\section*{Why does observed rejection peak when the water flux equals the mass-transfer coefficient?}

I am modelling one small patch of a nanofiltration membrane in a pure-water plant. The feed is dilute magnesium sulfate. A polarisation film lies between the well-mixed feed and the membrane, and the membrane passes salt by solution-diffusion.

My parameters are all assumed: a salt permeability $B$ of 0.5 $\mu$m/s, a salt diffusivity $D$ of 800 $\mu$m$^2$/s and a film thickness $\delta$ of 40 $\mu$m. The mass-transfer coefficient is $k=D/\delta$, and I hold $B$ and $k$ constant while I change the water flux $J$.

The rejection I calculate from the feed and permeate concentrations first rises with $J$ and then falls. The peak seems to sit at $J=k$ whatever value I give $B$. Why is that, and how high is the peak? Can it be seen without differentiating anything? And which of my assumptions does it need?

\section*{Answer}

The peak is at $J=k$, and its height is
\begin{equation}
R_{o,\max}=\frac{1}{1+eB/k}.
\label{peak}
\end{equation}
With your parameters $k$ is 20 $\mu$m/s and the peak rejection is 0.936. Both numbers belong to your model, since they rest on assumed parameters. Below are a derivation with a differential equation and a derivative, and then one with algebra and a limit.

\subsection*{Conventions}

$J>0$ is the volume of water crossing unit membrane area per unit time, counted positive towards the permeate. The salt concentrations are $c_b$ in the bulk feed, $c_m$ in the liquid touching the membrane and $c_p$ in the permeate. Observed rejection refers to the bulk:
\begin{equation}
R_o=1-\frac{c_p}{c_b}.
\end{equation}
It is convenient to work with the leak ratio
\begin{equation}
y=\frac{1-R_o}{R_o}=\frac{c_p}{c_b-c_p},
\qquad R_o=\frac{1}{1+y}.
\label{leak}
\end{equation}
Since $R_o$ falls as $y$ rises, the largest rejection belongs to the smallest $y$.

Solution-diffusion gives the salt flux through the membrane as $B(c_m-c_p)$. The permeate carries this salt away with the water, so the same flux equals $Jc_p$:
\begin{equation}
Jc_p=B(c_m-c_p).
\label{membrane}
\end{equation}

\subsection*{Route 1: continuous film and a derivative}

Let $z$ run from $0$ at the bulk edge of the film to $\delta$ at the membrane. Flow carries salt towards the membrane, and diffusion carries it down the concentration gradient. In steady state their sum is the same at every $z$ and equals the salt flux into the permeate:
\begin{equation}
Jc-D\frac{dc}{dz}=Jc_p.
\end{equation}
Rearranged, this is a linear equation for the excess $c-c_p$:
\begin{equation}
\frac{d}{dz}(c-c_p)=\frac{J}{D}(c-c_p).
\end{equation}
With $c(0)=c_b$ the solution is
\begin{equation}
c(z)-c_p=(c_b-c_p)\,e^{Jz/D}.
\end{equation}
At the membrane $z=\delta$, and $\delta/D=1/k$, so
\begin{equation}
c_m-c_p=(c_b-c_p)\,e^{J/k}.
\label{film}
\end{equation}
Insert this in the membrane balance (\ref{membrane}) and divide by $J(c_b-c_p)$:
\begin{equation}
y=\frac{B}{J}\,e^{J/k}.
\label{curve}
\end{equation}
This $y$ is positive and finite, so $R_o$ lies between 0 and 1 and the division was allowed.

Now take the logarithm and differentiate at constant $B$ and $k$:
\begin{equation}
\frac{d\ln y}{dJ}=\frac{1}{k}-\frac{1}{J}.
\label{slope}
\end{equation}
The slope is negative for $J<k$, zero at $J=k$ and positive for $J>k$. Hence $y$ falls all the way to $J=k$ and rises from there on, which makes $J=k$ the single global minimum over positive fluxes. Its value is $y=eB/k$, and (\ref{leak}) turns this into (\ref{peak}).

The slope also answers your question about $B$. In $\ln y$ the permeability is an added constant, $\ln B$, which shifts the whole curve and leaves the position of its minimum alone.

What does a change of $B$ do to the rejection peak? The figure shows $R_o$ against $J$ for your $B$ of 0.5 $\mu$m/s and for 2 and 5 $\mu$m/s, with $k$ held at 20 $\mu$m/s. A larger $B$ lowers the peak, but all three curves have it at $J=k$.

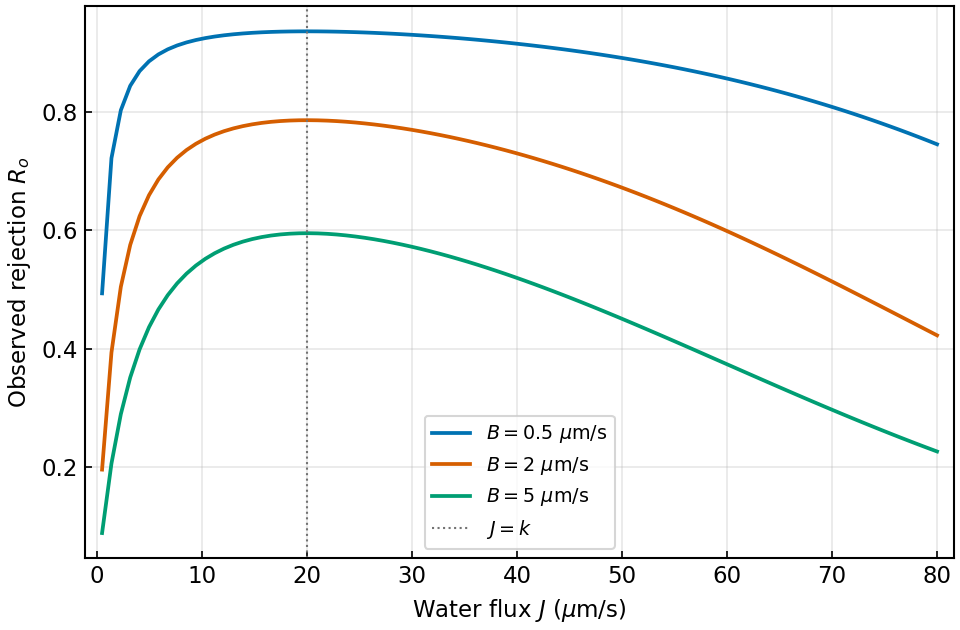

\subsection*{Route 2: slices, an inequality and a limit}

This route starts again from the membrane balance (\ref{membrane}) and uses neither a differential equation nor a derivative.

\textbf{Salt balance on slices.} Cut the film into $N$ equal slices by planes with concentrations $c_0,c_1,\dots,c_N$, where $c_0=c_b$ and $c_N=c_m$. A slice of thickness $\delta/N$ has the diffusive exchange coefficient $ND/\delta=Nk$. Let the water crossing slice $i$ carry the concentration of its upstream plane, $c_{i-1}$. In steady state every slice passes the salt flux $Jc_p$:
\begin{equation}
Jc_{i-1}-Nk(c_i-c_{i-1})=Jc_p.
\end{equation}
Write $x=J/k$. Solving for the excess at plane $i$ gives
\begin{equation}
c_i-c_p=\left(1+\frac{x}{N}\right)(c_{i-1}-c_p).
\end{equation}
Each slice multiplies the excess by the same factor, so $N$ slices give
\begin{equation}
c_m-c_p=\left(1+\frac{x}{N}\right)^N(c_b-c_p).
\end{equation}
With (\ref{membrane}) the leak ratio of the sliced film is
\begin{equation}
y_N=\frac{B}{k}\,\frac{1}{x}\left(1+\frac{x}{N}\right)^N.
\label{sliced}
\end{equation}

\textbf{Smallest leak at finite $N$.} Let $N\ge 2$. Take $N-1$ numbers equal to $1/(N-1)$ and one number equal to $x/N$. Their sum is $1+x/N$. The arithmetic mean of positive numbers is at least their geometric mean, and raising both means to the power $N$ gives
\begin{equation}
\left[\frac{1}{N}\left(1+\frac{x}{N}\right)\right]^N
\ge\frac{x}{N}\left(\frac{1}{N-1}\right)^{N-1}.
\end{equation}
Multiply by $N^N$ and use $N/(N-1)=1+1/(N-1)$:
\begin{equation}
\left(1+\frac{x}{N}\right)^N\ge x\left(1+\frac{1}{N-1}\right)^{N-1}.
\label{amgm}
\end{equation}
Equality requires all $N$ numbers to be equal, that is $x/N=1/(N-1)$. The sliced film therefore has its best flux at
\begin{equation}
J_N=\frac{N}{N-1}\,k.
\label{finite}
\end{equation}

\textbf{Thin slices.} Keep $x$ fixed and let $N$ grow. The concentration step across a slice is $(x/N)(c_{i-1}-c_p)$. Because $(1+x/N)^N\le e^x$, this step is at most $xe^xc_b/N$ and tends to zero. The upstream concentration then agrees with the local one throughout each slice, and the sliced film becomes the continuous film. Both powers in (\ref{amgm}) have exponential limits, which leaves
\begin{equation}
e^x\ge e\,x,\qquad x>0.
\label{tangent}
\end{equation}
In the same limit (\ref{sliced}) becomes $y=(B/k)\,e^x/x$, so
\begin{equation}
y\ge\frac{eB}{k}.
\end{equation}
At $x=1$ both sides of (\ref{tangent}) equal $e$, so the bound is reached at $J=k$.

\textbf{No second optimum.} A limit can turn a strict inequality into an equality, so uniqueness needs its own argument. Suppose $e^{s}=es$ for some positive $s\ne 1$. At the midpoint between $1$ and $s$,
\begin{equation}
e^{(1+s)/2}=\sqrt{e\cdot es}=e\sqrt{s}<e\,\frac{1+s}{2}.
\end{equation}
The last step is the inequality of the means for the two unequal numbers $1$ and $s$. The result contradicts (\ref{tangent}) at $x=(1+s)/2$, so no such $s$ exists. The best flux is $J=k$, and the peak is again (\ref{peak}).

\subsection*{What competes at the peak}

Rejection can also be referred to the liquid touching the membrane. From (\ref{membrane}),
\begin{equation}
R=1-\frac{c_p}{c_m}=\frac{J}{J+B},
\end{equation}
which rises with $J$ at every flux, because more water dilutes the salt that gets through. Polarisation works against this by raising the excess at the membrane by the factor $e^{J/k}$. A small relative increase $dJ/J$ of the flux lowers $\ln y$ by $dJ/J$ through dilution and raises it by $dJ/k$ through polarisation. The two cancel at $J=k$.

Your model gives these values:

\begin{center}
\begin{tabular}{cccc}
\hline
$J/k$ & $J$ ($\mu$m/s) & $R$ & $R_o$ \\
\hline
$1/4$ & 5.0 & 0.909 & 0.886 \\
$1/2$ & 10.0 & 0.952 & 0.924 \\
$1$ & 20.0 & 0.976 & 0.936 \\
$2$ & 40.0 & 0.988 & 0.915 \\
$4$ & 80.0 & 0.994 & 0.746 \\
\hline
\end{tabular}
\end{center}

At the peak the liquid touching the membrane holds 2.61 times the bulk concentration, from $c_m/c_b=1-R_o+eR_o$.

The cost of missing the peak follows from (\ref{curve}):
\begin{equation}
\frac{y(J)}{y(k)}=\frac{k}{J}\,e^{J/k-1}.
\end{equation}
Half the best flux multiplies the leak ratio by $2e^{-1/2}$, which is 1.21. Twice the best flux multiplies it by $e/2$, which is 1.36. Doubling the flux therefore costs more rejection than halving it, for any $B$.

\subsection*{What each route assumes}

\textbf{Both routes} share these premises:
\begin{itemize}
\item The patch is in steady state, transport runs along the membrane normal, and $c_b$ is given.
\item Magnesium sulfate moves as one electroneutral salt with one diffusivity. It neither precipitates nor reacts in the film.
\item The volume flux $J$ is the same in the film and in the permeate, and it can be set to $k$.
\item Salt crosses the membrane by the linear law $B(c_m-c_p)$, with no added term for salt dragged along by the water.
\item $B$ and $k$ depend neither on $J$ nor on concentration.
\end{itemize}
The agreement of the two routes therefore checks the film calculation and the minimisation. It does not test the membrane law, which enters both.

\textbf{Route 1} also assumes a differentiable concentration profile. It uses constant $B$ and $k$ in (\ref{slope}), where their derivatives with respect to $J$ are set to zero. A uniform diffusivity is more than it needs: if $D$ varies with $z$, integrating $d\ln(c-c_p)/dz=J/D(z)$ gives (\ref{film}) again, with
\begin{equation}
\frac{1}{k}=\int_0^\delta\frac{dz}{D(z)}.
\end{equation}

\textbf{Route 2} assumes equal slices, the upstream rule for the carried salt, and the limit of many slices. It uses constant $B$ and $k$ when it treats $eB/k$ as one bound for all fluxes. The limit matters for the answer: at finite $N$ the best flux is (\ref{finite}), which lies above $k$. For a single slice, (\ref{sliced}) reads $y_1=B/J+B/k$, which falls at every flux and has no optimum at all.